INTERFACE CHLORINE ACCUMULATION DURING LINEAR-PARABOLIC GROWTH: COMMENTS IN THE MARGIN

Conventions for all comments. Depth y is measured from the gas–oxide surface into a planar oxide of thickness x(t); the oxide–silicon interface lies at y = x. New oxide is added at y = x, and oxide already formed rests relative to the outer surface. C(y,t) is the number of mobile chlorine atoms per volume of oxide. A mobile molecule with two chlorine atoms therefore counts twice. The surface value C(0,t) = Cs and the diffusivity Dc are constant. N is the number of chlorine atoms captured per interface area while the oxide grows from xi to x. Captured atoms are not released. In integrals over thickness, u denotes the running thickness.

COMMENT 1. Beside the growth law: thickness as the clock

Problem. The oxide obeys x² + Ax = B(t + τ), with A, B and τ constant during the chlorine-bearing step. How long does the interface stay within a thickness interval dx, and how long does growth from xi to x take?

Solution. Differentiate with respect to time:

(2x + A) dx/dt = B.

The interface velocity is v = dx/dt = B/(2x + A), so

dt = (2x + A) dx/B.

Integration from xi to x gives the duration

t_g = [x² − xi² + A(x − xi)]/B.

The offset τ has dropped out. The earlier history of the oxide enters the duration through xi alone, provided that A and B belong to the ambient of the step being counted.

The time per thickness has two parts, 2x/B and A/B. They are equal at x = A/2. Both parts will reappear in the chlorine count, each with its own dependence on thickness.

COMMENT 2. Beside "fully captured": which flux is counted at a moving interface

Problem. Mobile chlorine obeys ∂C/∂t = Dc ∂²C/∂y² for 0 < y < x(t). Find the capture flux J at the moving interface. Then evaluate it for full capture, C(x,t) = 0, with storage in transit neglected.

Solution. The mobile content per area is the integral of C from 0 to x. Because its upper end moves, its time derivative contains an end term:

d/dt ∫₀ˣ C dy = v C(x,t) + ∫₀ˣ ∂C/∂t dy
= v C(x,t) + Dc C′(x,t) − Dc C′(0,t),

where the prime means ∂/∂y. The inflow from the gas is −Dc C′(0,t). Whatever enters and does not raise the mobile content has been captured, so

J = −Dc C′(0,t) − d/dt ∫₀ˣ C dy = −Dc C′(x,t) − v C(x,t).

The last term is the chlorine needed to load newly formed oxide to the concentration C(x,t). Full capture sets C(x,t) = 0 and removes this term. The motion of the interface then adds no separate sweeping term to J.

Neglecting storage means setting ∂C/∂t = 0 at each momentary thickness. Then C″ = 0, and the two end values fix the profile

C = Cs(1 − y/x).

Its slope is −Cs/x, hence

J = Dc Cs/x.

The thickness in this formula is the momentary one. Growth weakens the supply because it lengthens the path.

COMMENT 3. Beside the integral: where the 2 and the logarithm come from

Problem. Combine the flux and the clock to obtain N for xi > 0. Examine the limits of parabolic and of linear growth.

Solution. In the time dt the interface captures dN = J dt. Insert both results:

dN = (Dc Cs/x)(2x + A) dx/B = (Dc Cs/B)(2 + A/x) dx.

Integrate from xi to x:

N = (Dc Cs/B)[2(x − xi) + A ln(x/xi)].

The first term comes from the time part 2x/B. That time rises in proportion to x while the flux falls as 1/x, so each added nanometre brings the same number of atoms. The second term comes from the constant time part A/B. Here the falling flux is not compensated, and the integral of 1/x gives the logarithm.

The units agree: Dc/B is a pure number, Cs is a number per volume, and the bracket is a length. The product is a number per area.

For parabolic growth, A → 0 at fixed B, the result becomes

N = 2 Dc Cs(x − xi)/B.

For linear growth, hold r = B/A fixed and let A → ∞. The first term vanishes and

N = (Dc Cs/r) ln(x/xi).

In this limit each doubling of the thickness adds the same amount, (Dc Cs/r) ln 2.

COMMENT 4. Beside the lower limit: why xi cannot be set to zero

Problem. For A > 0 the logarithm diverges as xi → 0. Replace full capture by a finite capture velocity k, so that J = k C(x,t), and find N again without storage.

Solution. The divergence has its origin in J = Dc Cs/x. A fixed concentration difference across a vanishing thickness drives an unbounded flux. A finite k limits that flux.

Neglect storage as before, including the loading term v C(x,t) of Comment 2. Let Ci be the interface concentration. The flux through the oxide equals the capture flux:

Dc(Cs − Ci)/x = k Ci.

With the length δ = Dc/k this gives

Ci = Cs δ/(x + δ), J = Dc Cs/(x + δ).

The capture step acts like an extra oxide thickness δ. To integrate over the growth, split the fraction:

(2x + A)/(x + δ) = 2 + (A − 2δ)/(x + δ).

Therefore

N_k = (Dc Cs/B)[2(x − xi) + (A − 2δ) ln((x + δ)/(xi + δ))].

For δ > 0 this remains finite at xi = 0. For xi > 0 and δ → 0 it returns the result of Comment 3. Taking δ → 0 after xi = 0 restores the divergence when A > 0.

The logarithmic term is negative when A < 2δ. N_k is nevertheless positive for x > xi, because the integrand (2x + A)/(x + δ) is positive throughout.

COMMENT 5. Beside "neglecting storage in transit": a bound on the error

Problem. Return to full capture. At thickness xi > 0 the oxide contains no chlorine, and the surface concentration is then switched to Cs. Let N_true be the count that follows from the full diffusion equation. Bound the difference N − N_true.

Solution. Use the first moment of the profile,

M = ∫₀ˣ y C dy.

Since C(x,t) = 0, the moving end contributes nothing to its time derivative. Integration by parts gives

dM/dt = Dc ∫₀ˣ y C″ dy = Dc x C′(x,t) − Dc[C(x,t) − C(0,t)]
= −xJ + Dc Cs.

Hence

J = Dc Cs/x − (1/x) dM/dt.

The first term is the storage-free flux. The second, integrated over time, is the error sought:

N − N_true = ∫ (1/u) dM = M(x)/x + ∫ M(u)/u² du,

with the last integral taken from xi to x. Here M is regarded as a function of thickness, and M(xi) = 0 was used.

Next, M needs an upper bound. Define

E = Cs(1 − y/x) − C.

Then E = 0 at both ends and E ≥ 0 at the start. Inside the oxide,

∂E/∂t − Dc E″ = Cs y v/x² ≥ 0.

The maximum principle for bounded solutions of the diffusion equation gives E ≥ 0 at later times. The same principle gives C ≥ 0. The profile thus lies between zero and the straight line, and

0 ≤ M ≤ Cs ∫₀ˣ y(1 − y/x) dy = Cs x²/6.

Insert this into both terms of the error:

0 ≤ N − N_true ≤ Cs x/6 + Cs(x − xi)/6 = Cs(2x − xi)/6.

The storage-free formula therefore does not undercount under these premises. Its overcount includes the delay while the first chlorine crosses the oxide. The upper bound contains neither Dc nor B, whereas N is proportional to Dc/B. At fixed A, xi and x, the relative error bound consequently falls in proportion to B/Dc.

COMMENT 6. Beside the parabolic limit: a closed solution with storage

Problem. Let A = 0 and x² = Bt. Solve the diffusion equation with C(0,t) = Cs and C(x,t) = 0, and compare its capture flux with Dc Cs/x.

Solution. Set

λ = √(B/(4Dc)), so that x = 2λ√(Dc t).

The function erf(y/(2√(Dc t))) satisfies the diffusion equation. At the moving interface its argument has the constant value λ. Both boundary conditions are met by

C = Cs[1 − erf(y/(2√(Dc t)))/erf λ].

The capture flux is minus Dc times the slope at y = x:

J = Dc Cs exp(−λ²)/[erf λ √(πDc t)].

Divide by Dc Cs/x and use x = 2λ√(Dc t):

g = J x/(Dc Cs) = 2λ exp(−λ²)/(√π erf λ).

This ratio does not depend on time. Storage therefore multiplies the whole parabolic count from zero thickness by g:

N_true = g · 2Dc Cs x/B.

For small λ, insert exp(−λ²) = 1 − λ² + … and erf λ = (2/√π)(λ − λ³/3 + …). To first order in B/Dc,

g = 1 − 2λ²/3 = 1 − B/(6Dc).

The bound of Comment 5 carries over to xi = 0 in this case. The concavity of erf for positive arguments keeps C below the straight line, and M/x vanishes at the start. The bound Cs x/3, divided by 2Dc Cs x/B, is B/(6Dc), so g ≥ 1 − B/(6Dc). The first-order loss equals the largest loss that the bound permits.

A case with strong storage shows the difference. For B = 4Dc, λ = 1 and g = 0.493, while the lower bound is 1/3.

COMMENT 7. Beside the worked case: a 100 nm oxide in HCl and oxygen

Problem. Silicon is oxidised at 1000 °C in oxygen with 3 percent HCl. The HCl is admitted when 10 nm of chlorine-free oxide is present, and growth ends at 100 nm. The model uses these assumed constants for this ambient:

A = 150 nm
B = 5 nm²/s
Dc = 100 nm²/s
Cs = 5 × 10¹⁷ cm⁻³, counted in chlorine atoms

Find the duration, the added areal chlorine and the bound on the storage error. Then repeat the count with an assumed capture velocity k = 100 nm/s.

Solution. The duration from Comment 1 is

t_g = [x² − xi² + A(x − xi)]/B = 4680 s.

The two lengths in the bracket of Comment 3 are

2(x − xi) = 180 nm,
A ln(x/xi) = 345 nm.

The logarithmic part is the larger one. The prefactor contains Dc/B = 20. With full capture and no storage,

N = (Dc Cs/B)[2(x − xi) + A ln(x/xi)] = 5.25 × 10¹⁴ cm⁻².

The oxide was free of chlorine when HCl was admitted, so the bound of Comment 5 applies:

N − N_true ≤ Cs(2x − xi)/6 = 1.58 × 10¹² cm⁻².

This is at most 0.30 percent of N. Since N and the bound are both proportional to Cs, this percentage does not depend on the assumed solubility.

For finite capture, δ = Dc/k = 1 nm. The formula of Comment 4 gives

N_k = 5.08 × 10¹⁴ cm⁻²,

which is 3.3 percent below N. The decrease follows from the flux: x + δ exceeds x at every stage of growth. The neglected loading term v C(x,t) is at most 2.9 × 10⁻⁴ times the capture term k C(x,t), since v is greatest at the initial thickness.

Full capture gives a count N that keeps rising as the initial thickness xi is reduced, whereas the finite-capture count N_k levels off once xi is well below δ = 1 nm. Both are plotted against xi for growth to x = 100 nm, with k = 100 nm/s for N_k and with A, B, Dc and Cs held at the values above. At the xi = 10 nm of the worked case the two curves still lie close together.

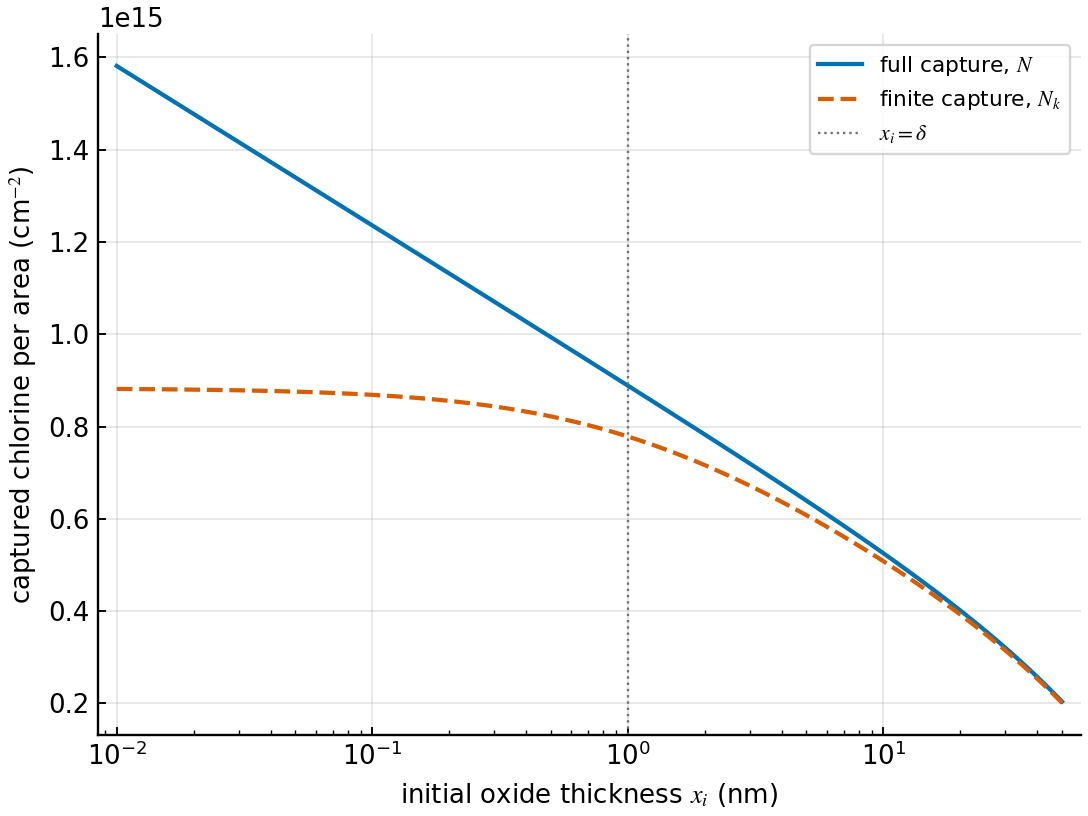

The model's answer for full capture is thus N = 5.25 × 10¹⁴ chlorine atoms per cm² added between 10 nm and 100 nm. It rests on the assumed A, B, Dc and Cs, on constant surface concentration, and on the absence of release.